# Roothaan iteration converges or oscillates between two states

## Premises and statement

Take $2N$ electrons in closed shells and a fixed basis of $M>N$ real orthonormal functions $\chi_p$. A density matrix is a real symmetric projector, $D^2=D$, with $\operatorname{Tr}D=N$. These matrices form a compact analytic manifold $\mathcal P$, on which we use the norm $\|X\|^2=\operatorname{Tr}X^{\mathsf T}X$. The Fock matrix is $F(D)=h+G(D)$, where $h$ is the one-electron matrix and

$$G(D)_{pq}=\sum_{rs}\big[2(pq|rs)-(pr|qs)\big]D_{rs}.$$

Here $(pq|rs)$ is the Coulomb integral between $\chi_p\chi_q$ and $\chi_r\chi_s$. Its permutation symmetry gives, for symmetric $X$ and $Y$,

$$\operatorname{Tr}G(X)Y=\operatorname{Tr}G(Y)X. \tag{1}$$

Define the **pair energy**

$$E(D,D')=\operatorname{Tr}hD+\operatorname{Tr}hD'+\operatorname{Tr}G(D)D'.$$

The electronic Hartree–Fock energy is $E(D,D)$.

Let $\Phi(D)$ project on the $N$ lowest eigenvectors of $F(D)$ (the aufbau rule). Roothaan iteration is $D_{n+1}=\Phi(D_n)$. A **solution** means an aufbau Hartree–Fock solution, $D=\Phi(D)$. A **cycle** is a pair $(A,B)$ with $\Phi(A)=B$ and $\Phi(B)=A$, where $A=B$ is allowed. Abbreviate

$$F_n=F(D_n),\qquad E_n=E(D_n,D_{n+1}),\qquad \delta_n=\|D_{n+2}-D_n\|.$$

Assume a **uniform gap**: the ascending eigenvalues of every $F_n$ obey $\varepsilon_{N+1}-\varepsilon_N\ge\gamma>0$, with $\gamma$ independent of $n$.

**Cancès–Le Bris theorem.**

1. The pair energy falls by $E_n-E_{n+1}\ge\frac{\gamma}{2}\delta_n^2$, and $\delta_n\to0$.
2. Every accumulation point of $(D_n,D_{n+1})$ is a cycle. Either $D_{n+1}-D_n\to0$ and the iterates accumulate at solutions, or they accumulate at a cycle of two different states, neither of which is a solution.

Each route proves both parts and then examines whether the whole even and odd sequences converge. Answer each question before reading past it.

## Route 1: alternating minimisation

> **Predict.** With $D_n$ fixed, which $D$ minimises $E(D_n,D)$?

Since $E(D_n,D)=\operatorname{Tr}hD_n+\operatorname{Tr}F_nD$, the candidate is $P=D_{n+1}$. Work in the eigenbasis of $F_n$, with indices $i\le N$ and $a>N$. The diagonal elements of $D$ lie between 0 and 1, and the fixed trace makes the weight gained above the gap equal the weight lost below it:

$$w=\sum_aD_{aa}=\sum_i(1-D_{ii})\ge0.$$

Therefore

$$\operatorname{Tr}F_n(D-P)=\sum_a\varepsilon_aD_{aa}-\sum_i\varepsilon_i(1-D_{ii})\ge(\varepsilon_{N+1}-\varepsilon_N)w\ge\gamma w.$$

> **Predict.** How is $w$ related to the distance between $D$ and $P$?

Both are projectors of trace $N$, so $\|D-P\|^2=2N-2\operatorname{Tr}DP=2w$. Hence

$$E(D_n,D)-E(D_n,D_{n+1})\ge\frac{\gamma}{2}\|D-D_{n+1}\|^2, \tag{2}$$

and $D_{n+1}$ is the unique minimiser. By (1), $E$ is symmetric in its arguments. The iteration thus minimises $E$ alternately over one argument, holding the even iterates, and the other, holding the odd ones.

> **Predict.** Which two iterates does one minimisation compare?

It replaces $D_n$ by $D_{n+2}$ while $D_{n+1}$ stays fixed. Use (2) at index $n+1$ with $D=D_n$:

$$E_n-E_{n+1}=E(D_{n+1},D_n)-E(D_{n+1},D_{n+2})\ge\frac{\gamma}{2}\delta_n^2.$$

The continuous function $E$ has a minimum $E_{\min}$ on the compact set $\mathcal P\times\mathcal P$. Adding the inequalities gives $\sum_n\delta_n^2\le2(E_0-E_{\min})/\gamma$, so $\delta_n\to0$. This proves part 1.

> **Predict.** If a subsequence of $(D_n,D_{n+1})$ tends to $(A,B)$, where does $D_{n+2}$ go?

It tends to $A$, because $\delta_n\to0$. Eigenvalues are continuous, so $F(A)$ and $F(B)$ have gaps of at least $\gamma$. The inequality $\operatorname{Tr}F_nD_{n+1}\le\operatorname{Tr}F_nD$ survives the limit for each $D$, so $B$ minimises $\operatorname{Tr}F(A)D$. Uniqueness of the minimiser gives $B=\Phi(A)$. The same argument one step later gives $A=\Phi(B)$.

If $D_{n+1}-D_n\to0$, every such pair has $A=B$ and is a solution. Otherwise $\|D_{n+1}-D_n\|$ stays above a positive bound along some subsequence, from which compactness extracts a limit with $A\ne B$. Then $\Phi(A)\ne A$ and $\Phi(B)\ne B$. This proves part 2.

Now add the premise that the cycles are finite in number, and surround them with small, mutually separated balls. The pairs $(D_{2k},D_{2k+1})$ eventually stay in the union of the balls, since otherwise they would have another accumulation point. Their steps tend to zero, so they eventually stay in one ball and converge to its cycle.

## Route 2: reflection algebra and summation by parts

This route treats the iteration as a matrix recurrence and uses no minimum principle. Define the reflections $S_n=1-2D_n$, which obey $S_n^2=1$. Let $\mu_n$ be the midpoint of the gap of $F_n$. Let $W_n$ have the eigenvectors of $F_n$ and the eigenvalues $|\varepsilon_p-\mu_n|$.

> **Predict.** How is $F_n-\mu_n$ built from $W_n$ and a reflection?

The reflection $S_{n+1}$ is $-1$ on the levels below $\mu_n$ and $+1$ on those above, so it supplies the signs:

$$F_n-\mu_n=W_nS_{n+1},\qquad [W_n,S_{n+1}]=0,\qquad W_n\ge\frac{\gamma}{2}. \tag{3}$$

Take (3) at index $n+1$, and write $W=W_{n+1}$, $S=S_{n+2}$, $S'=S_n$. Multiply by $D_n-D_{n+2}=\frac12(S-S')$ and take the trace. This difference is traceless, so $\mu_{n+1}$ drops out:

$$\operatorname{Tr}F_{n+1}(D_n-D_{n+2})=\tfrac12\operatorname{Tr}W(1-SS').$$

> **Predict.** Can the right side be written with a square?

We have $(S-S')^2=2-SS'-S'S$. Since $W$ commutes with $S$, also $\operatorname{Tr}WS'S=\operatorname{Tr}WSS'$. The right side is therefore $\frac14\operatorname{Tr}W(S-S')^2$, and

$$\operatorname{Tr}F_{n+1}(D_n-D_{n+2})=\operatorname{Tr}W_{n+1}(D_{n+2}-D_n)^2. \tag{4}$$

> **Predict.** What survives when (4) is summed over $n$?

Put $c_n=\operatorname{Tr}G(D_n)D_{n+1}$. By (1), the left side is $\operatorname{Tr}h(D_n-D_{n+2})+c_n-c_{n+1}$. Interior terms cancel, and the boundary terms are pair energies:

$$\sum_{n=k}^{m-1}\operatorname{Tr}W_{n+1}(D_{n+2}-D_n)^2=E_k-E_m. \tag{5}$$

For symmetric $X$, (3) gives $\operatorname{Tr}WX^2=\operatorname{Tr}XWX\ge\frac{\gamma}{2}\|X\|^2$. Choosing $m=k+1$ yields the inequality of part 1. The boundary terms are bounded, so $\sum_n\delta_n^2$ is finite, $\delta_n\to0$, and $E_n$ decreases to a limit $E_\infty$.

> **Predict.** Does a finite sum of squared steps force convergence?

It does not: steps of length $1/n$ have a finite sum of squares and an infinite total length. To bound the length, use the Łojasiewicz gradient inequality. For an analytic function $E$ on a compact analytic manifold and a value $E_\infty$, there are constants $K>0$ and $0<\theta\le\frac12$ such that

$$|E-E_\infty|^{1-\theta}\le K\|\nabla E\|$$

wherever $|E-E_\infty|$ is small enough. Our $E$ is a polynomial, so it qualifies.

The tangent directions of $\mathcal P$ at $D$ are the occupied–virtual blocks. For fixed $F$, the gradient of $\operatorname{Tr}FD$ is therefore $DF(1-D)+(1-D)FD$, with norm $\|[F,D]\|$. At $(D_n,D_{n+1})$ the gradient in the second argument vanishes, because $[F_n,D_{n+1}]=0$. For the first argument, $[F_{n+1},D_{n+2}]=0$ gives

$$\|\nabla E\|=\|[F_{n+1},D_n-D_{n+2}]\|\le C\delta_n,\qquad C=2\max_{\mathcal P}\|F(D)\|.$$

Set $e_n=E_n-E_\infty$. If some $e_n$ is zero, (5) makes all later $\delta_n$ vanish. Otherwise, for large $n$, concavity of $e^\theta$ as a function of $e$ gives

$$e_n^\theta-e_{n+1}^\theta\ge\theta\,\frac{e_n-e_{n+1}}{e_n^{1-\theta}}\ge\frac{\theta\gamma}{2KC}\,\delta_n.$$

The left side telescopes, so $\sum_n\delta_n$ is finite. The even and odd iterates are Cauchy sequences: $D_{2k}\to A$ and $D_{2k+1}\to B$.

> **Predict.** What does (3) become in this limit?

The bounded $W_n$ and $\mu_n$ converge along a subsequence of even $n$, giving $F(A)-\mu=W(1-2B)$, with $W\ge\gamma/2$ commuting with $B$. Thus $F(A)-\mu$ is negative on the range of $B$ and positive on its orthogonal complement, which means $B=\Phi(A)$. Odd $n$ gives $A=\Phi(B)$.

Finally, $\|D_{n+1}-D_n\|\to\|A-B\|$. If $A=B$, the iteration converges to a solution. If $A\ne B$, it approaches an oscillation between two states, neither fixed by $\Phi$. This proves part 2, with convergence of both subsequences.

## What each route assumes

**Both routes** assume a finite basis, aufbau occupation, the symmetry (1) and the uniform gap. Neither uses the sign of $G$ or the nuclear charge, so both cover negative ions that meet these premises.

**Route 1** uses the minimum property of each step, continuity and compactness. These suffice for parts 1 and 2. Its proof that the whole even and odd sequences converge adds the premise of finitely many cycles.

**Route 2** uses $S_n^2=1$ to obtain the identity (4). Its convergence proof uses analyticity through the Łojasiewicz inequality, and so allows continuous families of cycles.

## Apply it to a model negative ion

Place one electron pair ($N=1$) outside a singly charged core, in a compact function $\chi_1$ and a diffuse function $\chi_2$. Assume the integrals $U_1=(11|11)$ = 8 eV, $U_2=(22|22)$ = 1 eV and $V=(11|22)$ = 1 eV, and set two-electron integrals containing the product $\chi_1\chi_2$ to zero. Assume also $h_{11}=0$, $h_{22}=(U_1-U_2)/2$ and $h_{12}=-t$, with $t$ = 0.5 eV. The results below belong to this model.

With $x^2+z^2=1$, and dropping a multiple of the identity from $F$,

$$D=\frac12\begin{pmatrix}1+z&x\\x&1-z\end{pmatrix},\qquad F=\frac12\begin{pmatrix}\kappa z&-2t-Vx\\-2t-Vx&-\kappa z\end{pmatrix},$$

where $\kappa=(U_1+U_2)/2-2V$ = 2.50 eV. The lower eigenvector of $F$ gives the next iterate,

$$(x',z')=\frac{(2t+Vx,\,-\kappa z)}{g},\qquad g=\sqrt{(2t+Vx)^2+\kappa^2z^2},$$

and $g$ is the gap. A start with $x>0$ keeps $x>0$, so $\gamma=2t$ is a uniform gap. For any two states,

$$E(D,D')=\text{const}-t(x+x')+\tfrac12\kappa zz'-\tfrac12Vxx'.$$

Hence $E(D,D)$ has its minimum $E_*$ at the solution $x=1$, $z=0$.

> **Predict.** Does a start close to this minimum converge to it?

The sign of $z$ alternates, and $u=|z|/x$ obeys

$$u'=\frac{\kappa u}{2t\sqrt{1+u^2}+V}.$$

The right side increases with $u$, while $u'/u$ decreases from $\kappa/(2t+V)$. For $t\ge(\kappa-V)/2$ = 0.750 eV, therefore, $u\to0$. The assumed $t$ is below this threshold, so every start with $u>0$ approaches the cycle with $u'=u$:

$$x_c=\frac{2t}{\kappa-V},\qquad z=\pm z_c=\pm\sqrt{1-x_c^2}.$$

The diffuse function holds $1-z$ electrons, alternately 0.255 and 1.75. Substitution gives

$$E(A,B)-E_*=-\tfrac12(\kappa-V)(1-x_c)^2,$$

$$E(A,A)-E_*=2t(1-x_c)+\tfrac12(\kappa+V)z_c^2.$$

The pair energy ends 0.0833 eV below the Hartree–Fock minimum, while each of the two states lies 1.31 eV above it.

The plot below shows the limiting population of the diffuse function on alternate steps as $t$ varies, for a start with $u>0$ and with $\kappa$ = 2.50 eV and $V$ = 1 eV held fixed. Below the threshold of 0.750 eV the two branches $1\pm z_c$ are the two states of the cycle, and as $t\to0$ the whole pair jumps between $\chi_1$ and $\chi_2$ at every step. At the threshold the branches merge, and from there on the iteration converges to the solution, with one electron in each function.

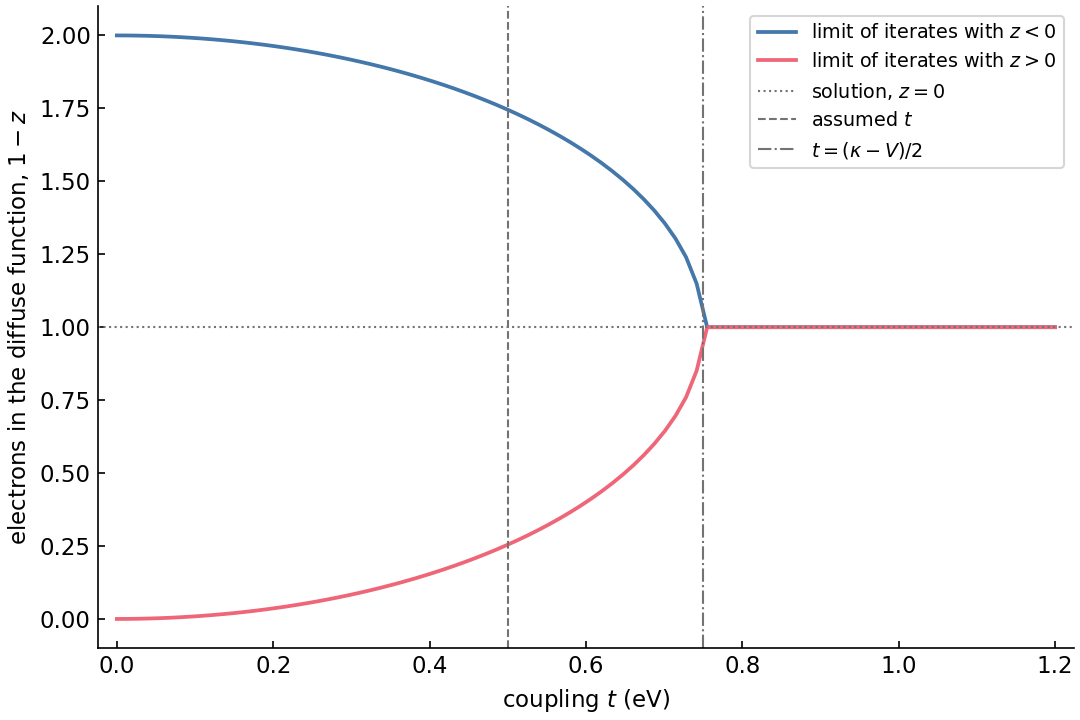

> **Predict.** Can a state of such an oscillation commute with its own Fock matrix?

It can. At $t=0$ the states $z=\pm1$ form a cycle with gap $\kappa$, and each has a diagonal Fock matrix. Each occupies the upper level of that matrix, so it violates the aufbau rule and is not a solution in the sense of the theorem.